# Response of the ion–induced-dipole energy

A metal ion in a nitrogen process plasma stands at a distance $R$ from a molecule. How does the induction energy respond when one condition is changed: the distance, the charge, the orientation, the polarisability, the gas temperature, or the number of ions? For each change the sign and the scaling are first found by reasoning, and the size is then calculated.

## The model and its law

The ion is a point charge $q=+e$. The molecule is linear and has two like atoms, which is the symmetry of N$_2$. Its nuclei are fixed, its electronic ground state is non-degenerate, and its permanent multipole moments are assumed to vanish. The vector $R\,\mathbf n$ runs from the molecular centre to the ion, and $\theta$ is the angle between $\mathbf n$ and the molecular axis. Energies are measured from the separated pair.

At the molecular centre the ion produces the field

$$\mathbf F=-\frac{q}{4\pi\varepsilon_0R^2}\,\mathbf n .$$

The leading interaction operator for a neutral molecule is $-\hat{\boldsymbol\mu}\cdot\mathbf F$. Second-order perturbation theory gives

$$U=-\sum_{n\neq0}\frac{|\langle n|\hat{\boldsymbol\mu}\cdot\mathbf F|0\rangle|^2}{E_n-E_0}=-\frac12\sum_{ij}\alpha_{ij}F_iF_j ,$$

$$\alpha_{ij}=2\,\mathrm{Re}\sum_{n\neq0}\frac{\langle0|\hat\mu_i|n\rangle\langle n|\hat\mu_j|0\rangle}{E_n-E_0}.$$

The factor $\tfrac12$ also follows from an energy balance. Along a principal axis, an induced dipole $p$ costs $p^2/2\alpha$ to form and gains $-pF$ in the field. The sum is least at $p=\alpha F$, where it equals $-\tfrac12\alpha F^2$. Half of the gain has paid for the dipole.

For a linear molecule the tensor has one component $\alpha_\parallel$ along the axis and two equal components $\alpha_\perp$ across it. Polarisability volumes $a=\alpha/4\pi\varepsilon_0$ are used from here on, with

$$\bar a=\frac{a_\parallel+2a_\perp}{3},\qquad \Delta a=a_\parallel-a_\perp,\qquad A=\frac{q^2}{8\pi\varepsilon_0R^4}.$$

The field has a component proportional to $\cos\theta$ along the axis and one proportional to $\sin\theta$ across it, so

$$U=-A\left(a_\parallel\cos^2\theta+a_\perp\sin^2\theta\right).$$

With $\cos^2\theta=\tfrac13+\tfrac23P_2(\cos\theta)$ this becomes

$$\boxed{U(R,\theta)=-\frac{q^2}{8\pi\varepsilon_0R^4}\left[\bar a+\tfrac23\,\Delta a\,P_2(\cos\theta)\right]}$$

In atomic units $4\pi\varepsilon_0=1$ and the prefactor is $q^2/2R^4$. For an isotropic polarisability $\alpha$, $\Delta a=0$, and the law reduces to $U=-C_4/R^4$ with $C_4=\alpha q^2/2$ in those units.

The premises are a point ion, fixed nuclei, second order in the field, and the leading power of $1/R$.

## The reference state

The reference distance is 5 Å, and the molecule points at the ion, $\theta=0$. The polarisability volumes are assumed to be $a_\parallel=$ 2.2 Å³ and $a_\perp=$ 1.5 Å³. They give $\bar a=$ 1.73 Å³ and $\Delta a=$ 0.700 Å³. All energies below belong to this model.

The field at the molecular centre has the magnitude 5.76 V/nm. Three energies at the reference distance serve for comparison:

- parallel, $\theta=0$: $U_\parallel=-Aa_\parallel=$ −25.3 meV;
- perpendicular, $\theta=\pi/2$: $U_\perp=-Aa_\perp=$ −17.3 meV;
- mean over all directions with equal weight: $U_{\rm iso}=-A\bar a=$ −20.0 meV.

The last line follows because $P_2$ averages to zero over the sphere.

## Change 1: the ion moves away

**Question.** The distance grows from 5 Å to 5.5 Å at $\theta=0$. What happens to the energy?

**Reasoning.** The field falls as $R^{-2}$. The induced dipole is proportional to the field, so it also falls as $R^{-2}$. The energy is half the product of the two, with a negative sign, and its magnitude falls as $R^{-4}$. The energy must therefore rise towards zero. For a small displacement,

$$\frac{\delta |U|}{|U|}=-4\,\frac{\delta R}{R}.$$

This tangent rule predicts a loss of 40 per cent of the binding. The curve $R^{-4}$ is convex and lies above its tangent, so the loss must be smaller than that.

**Calculation.** The ratio of the two energies is

$$\frac{U(R_1)}{U(R_0)}=\left(\frac{R_0}{R_1}\right)^4 .$$

Its value is 0.683. The energy rises from −25.3 meV to −17.3 meV, a loss of 31.7 per cent of the binding. The rise of 8.03 meV equals the work done against the attractive force $4Aa_\parallel/R$, in which $A$ itself varies as $R^{-4}$.

## Change 2: the charge is doubled or reversed

**Question.** At the reference distance and orientation, $q=+e$ is replaced first by $+2e$ and then by $-e$. What happens in each case?

**Reasoning.** Doubling the charge doubles the field, and the doubled field induces a doubled dipole. The energy must become four times as negative.

Reversing the charge reverses the field. The induced dipole reverses with it, so the product of dipole and field keeps its sign. The attraction must stay as it was.

**Calculation.** Since $U\propto q^2$, the doubly charged ion gives −101 meV, and the ion of charge $-e$ gives −25.3 meV, the reference value.

The charge and the distance enter through $q/R^2$ alone. A doubled charge is therefore compensated when $R$ grows by the factor $\sqrt2$. The ion of charge $+2e$ at 7.07 Å binds as strongly as the ion of charge $+e$ at 5 Å.

The behaviour under reversal also separates induction from electrostatics. If the molecule had permanent moments, their first-order energy $E_1$ with the ion would be linear in $q$. The energy through second order would be $E(q)=E_1(q)+U(q)$, with $E_1(-q)=-E_1(q)$ and $U(-q)=U(q)$. Hence

$$U(q)=\tfrac12\left[E(q)+E(-q)\right]$$

at fixed $R$ and $\theta$.

## Change 3: the molecule turns

**Question.** The ion stays at 5 Å while the molecule turns from $\theta=0$ to $\theta=\pi/2$. Does the energy rise or fall?

**Reasoning.** The field keeps its magnitude but now acts across the axis, where the model molecule is less polarisable. The induced dipole is smaller and the binding is weaker. The energy must rise, and the ratio of the two energies must be the ratio of the two polarisabilities.

**Calculation.** The ratio is $U_\perp/U_\parallel=a_\perp/a_\parallel=$ 0.682. The rise is

$$U_\perp-U_\parallel=A\,\Delta a ,$$

which amounts to 8.06 meV. Between the two orientations the slope is

$$\frac{\partial U}{\partial\theta}=A\,\Delta a\,\sin2\theta .$$

For $\Delta a>0$ it is positive throughout $0<\theta<\pi/2$, so the torque $-\partial U/\partial\theta$ turns the molecule back towards the ion. For $\Delta a<0$ the sign would be reversed, and the broadside position would be the stable one.

The turn can be expressed as a distance. A parallel molecule has the energy $U_\perp$ of the reference distance if it stands at

$$R^*=R_0\left(\frac{a_\parallel}{a_\perp}\right)^{1/4}.$$

This gives 5.502 Å. The fourth root turns a polarisability ratio of 1.47 into a distance ratio of 1.100.

## Change 4: the polarisability changes

### The anisotropy doubles at constant mean

**Question.** $\Delta a$ is doubled while $\bar a$ is held fixed. Which orientations gain binding?

**Reasoning.** Polarisability is moved from the two transverse directions to the axial one. The parallel approach must gain binding and the perpendicular one must lose it. There are two transverse components for one axial component, so each transverse component gives up half of what the axial one receives. The gain at $\theta=0$ is therefore twice the loss at $\theta=\pi/2$. The equally weighted mean depends on $\bar a$ alone and cannot change.

**Calculation.** The components become

$$a_\parallel'=\bar a+\tfrac43\Delta a,\qquad a_\perp'=\bar a-\tfrac23\Delta a ,$$

where $\Delta a$ is the original anisotropy. Their values are 2.67 Å³ and 1.27 Å³. The parallel energy changes by −5.38 meV and the perpendicular energy by +2.69 meV. The mean remains −20.0 meV.

One angle does not respond. Where $P_2(\cos\theta)=0$, that is at $\cos^2\theta=\tfrac13$ or $\theta=$ 54.7°, the energy equals $U_{\rm iso}$ for every $\Delta a$.

### The transverse component grows alone

**Question.** $a_\perp$ is raised by an assumed 0.3 Å³ while $a_\parallel$ is held fixed. This increases $\bar a$. Does the parallel approach become more strongly bound?

**Reasoning.** At $\theta=0$ the field has no transverse component, so a larger transverse polarisability has nothing to act on. The parallel energy must stay the same, although $\bar a$ stands in the law.

**Calculation.** Let the increase be $\delta$. The mean rises by $\tfrac23\delta$, and the anisotropy falls by $\delta$. At $\theta=0$ the bracket of the law changes by

$$\tfrac23\delta-\tfrac23\delta=0 .$$

At $\theta=\pi/2$, where $P_2=-\tfrac12$, it changes by $\tfrac23\delta+\tfrac13\delta=\delta$. The perpendicular energy shifts by −3.46 meV and the equally weighted mean by −2.30 meV. A response to $\bar a$ is thus defined once it is stated whether $\Delta a$ or a tensor component is held fixed.

The induction energy $U$ is plotted against the angle $\theta$ for an ion of charge $+e$ at 5 Å, with the reference polarisabilities and with each of the two changes. Doubling $\Delta a$ at fixed $\bar a$ makes the curve steeper, and it crosses the reference at 54.7°. Raising $a_\perp$ by 0.3 Å³ at fixed $a_\parallel$ leaves the energy at $\theta=0$ unchanged and lowers it more and more towards the perpendicular orientation.

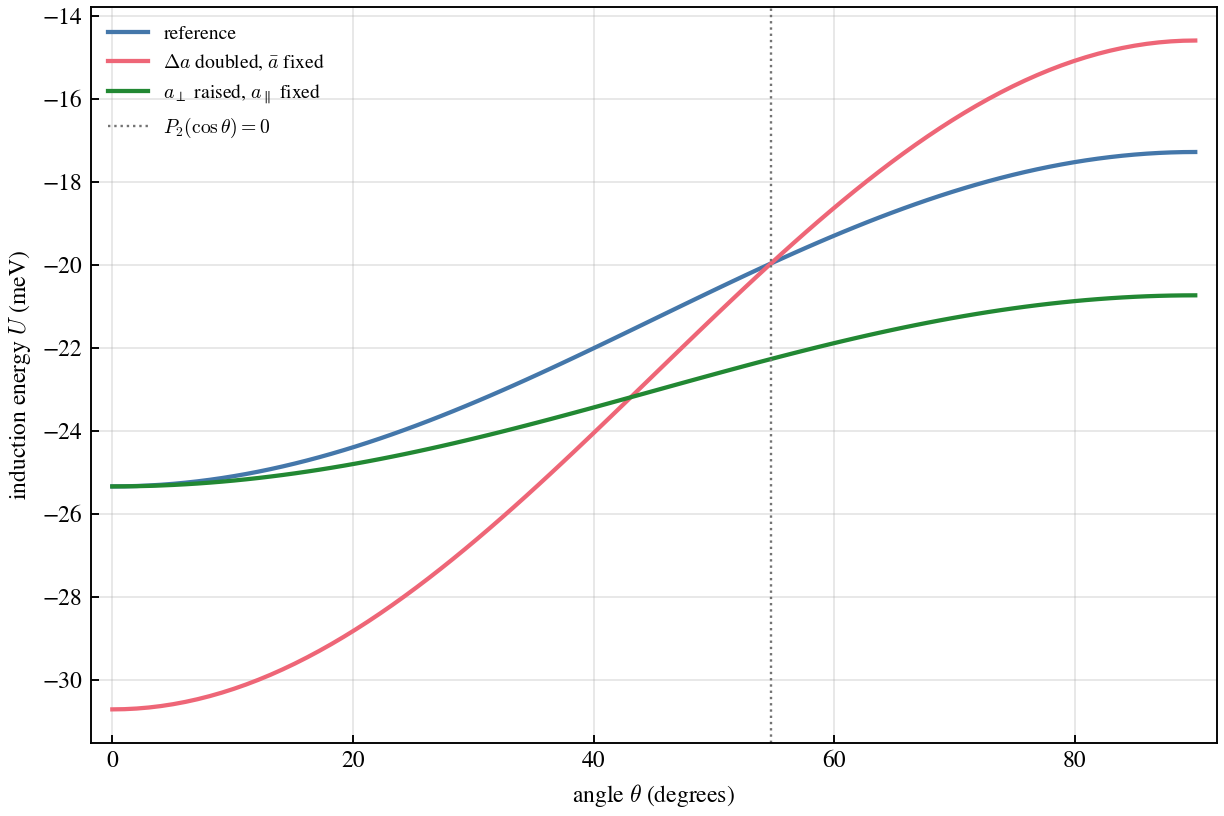

## Change 5: the gas is cooled

**Question.** The ion is held at 5 Å, and the molecule rotates classically in thermal equilibrium. The gas temperature falls from 600 K to 300 K. What happens to the mean induction energy?

**Reasoning.** Each orientation carries the weight $e^{-U/k_BT}\sin\theta\,d\theta$. Cooling shifts weight towards orientations of lower energy, so the mean must fall. The canonical distribution confirms this:

$$\frac{d\langle U\rangle}{dT}=\frac{\langle U^2\rangle-\langle U\rangle^2}{k_BT^2}>0\qquad(\Delta a\neq0).$$

The sign of $\Delta a$ does not matter, because a variance is positive. A molecule with $\Delta a<0$ would collect its weight near the broadside position and would gain binding as well.

For the size, write

$$U=U_{\rm iso}-b\,P_2(\cos\theta),\qquad b=\tfrac23A\,\Delta a .$$

At high temperature the weight is expanded to first order in $b/k_BT$. The mean of $P_2$ over the sphere is zero and the mean of $P_2^2$ is $\tfrac15$, which gives

$$\langle U\rangle\approx U_{\rm iso}-\frac{b^2}{5k_BT}.$$

To this order, halving the temperature doubles the orientational gain.

**Calculation.** Here $b=$ 5.38 meV, and $b/k_BT$ is 0.104 at the higher temperature and 0.208 at the lower one. The expansion predicts gains of 0.112 meV and 0.224 meV. Integration with the full Boltzmann weight,

$$\langle P_2\rangle=\frac{\int_{-1}^{1}P_2(u)\,e^{bP_2(u)/k_BT}\,du}{\int_{-1}^{1}e^{bP_2(u)/k_BT}\,du},$$

gives gains $b\langle P_2\rangle$ of 0.113 meV and 0.230 meV. The mean energy falls from −20.08 meV to −20.20 meV.

Since $b\propto q^2/R^4$, the leading orientational gain varies as $q^4/R^8$. It responds to distance with twice the exponent of the law at fixed orientation.

## Change 6: a second ion arrives

**Question.** A second ion of equal charge is placed at the same distance on the opposite side of the molecule, on its axis. Does the induction energy of the molecule double?

**Reasoning.** The two fields at the molecular centre are equal and opposite. No dipole is induced, so the $R^{-4}$ energy must vanish. If the second ion has the opposite charge, the fields add. The doubled field must then give four times the energy of one ion.

**Calculation.** Let the first ion stay on the axis. The second has the charge $zq$ and stands at the distance $R$ in a direction that makes the angle $\gamma$ with that of the first. In units of $-q/4\pi\varepsilon_0R^2$, the total field is $1+z\cos\gamma$ along the axis and $z\sin\gamma$ across it. Therefore

$$U_2=-A\left[a_\parallel(1+z\cos\gamma)^2+a_\perp z^2\sin^2\gamma\right].$$

The direct Coulomb energy of the two ions is not part of $U_2$. Three cases follow:

- equal charges on opposite sides, $z=1$, $\gamma=\pi$: $U_2=0$, whereas the sum of two separate energies would be −50.7 meV;
- opposite charges on opposite sides, $z=-1$, $\gamma=\pi$: $U_2=4U_\parallel=$ −101 meV;
- equal charges at a right angle, $z=1$, $\gamma=\pi/2$: $U_2=U_\parallel+U_\perp=$ −42.6 meV.

The energies add in the third case because the two fields lie along different principal axes, and neither field acts on the dipole induced by the other. In general the cross term $-2Aza_\parallel\cos\gamma$ remains. Induction requires the fields to be added before the energy is formed.

## Summary of the responses

The reference is $U_\parallel=$ −25.3 meV, except for the cooled gas, where it is the thermal mean at 600 K.

| Change | Binding | Scaling | New energy (meV) |
|---|---|---|---|
| distance to 5.5 Å | weaker | $R^{-4}$ | −17.3 |
| charge to $+2e$ | stronger | $q^2$ | −101 |
| charge to $-e$ | same | $q^2$ | −25.3 |
| turn to $\theta=\pi/2$ | weaker | $a_\perp/a_\parallel$ | −17.3 |
| $\Delta a$ doubled, $\bar a$ fixed | stronger | $\bar a+\tfrac23\Delta a$ | −30.7 |
| $a_\perp$ raised, $a_\parallel$ fixed | same | $a_\parallel$ | −25.3 |
| gas cooled to 300 K | stronger | gain $\propto 1/T$ at leading order | −20.20 |
| equal ion opposite | lost at order $R^{-4}$ | $(1+z\cos\gamma)^2$ | 0 |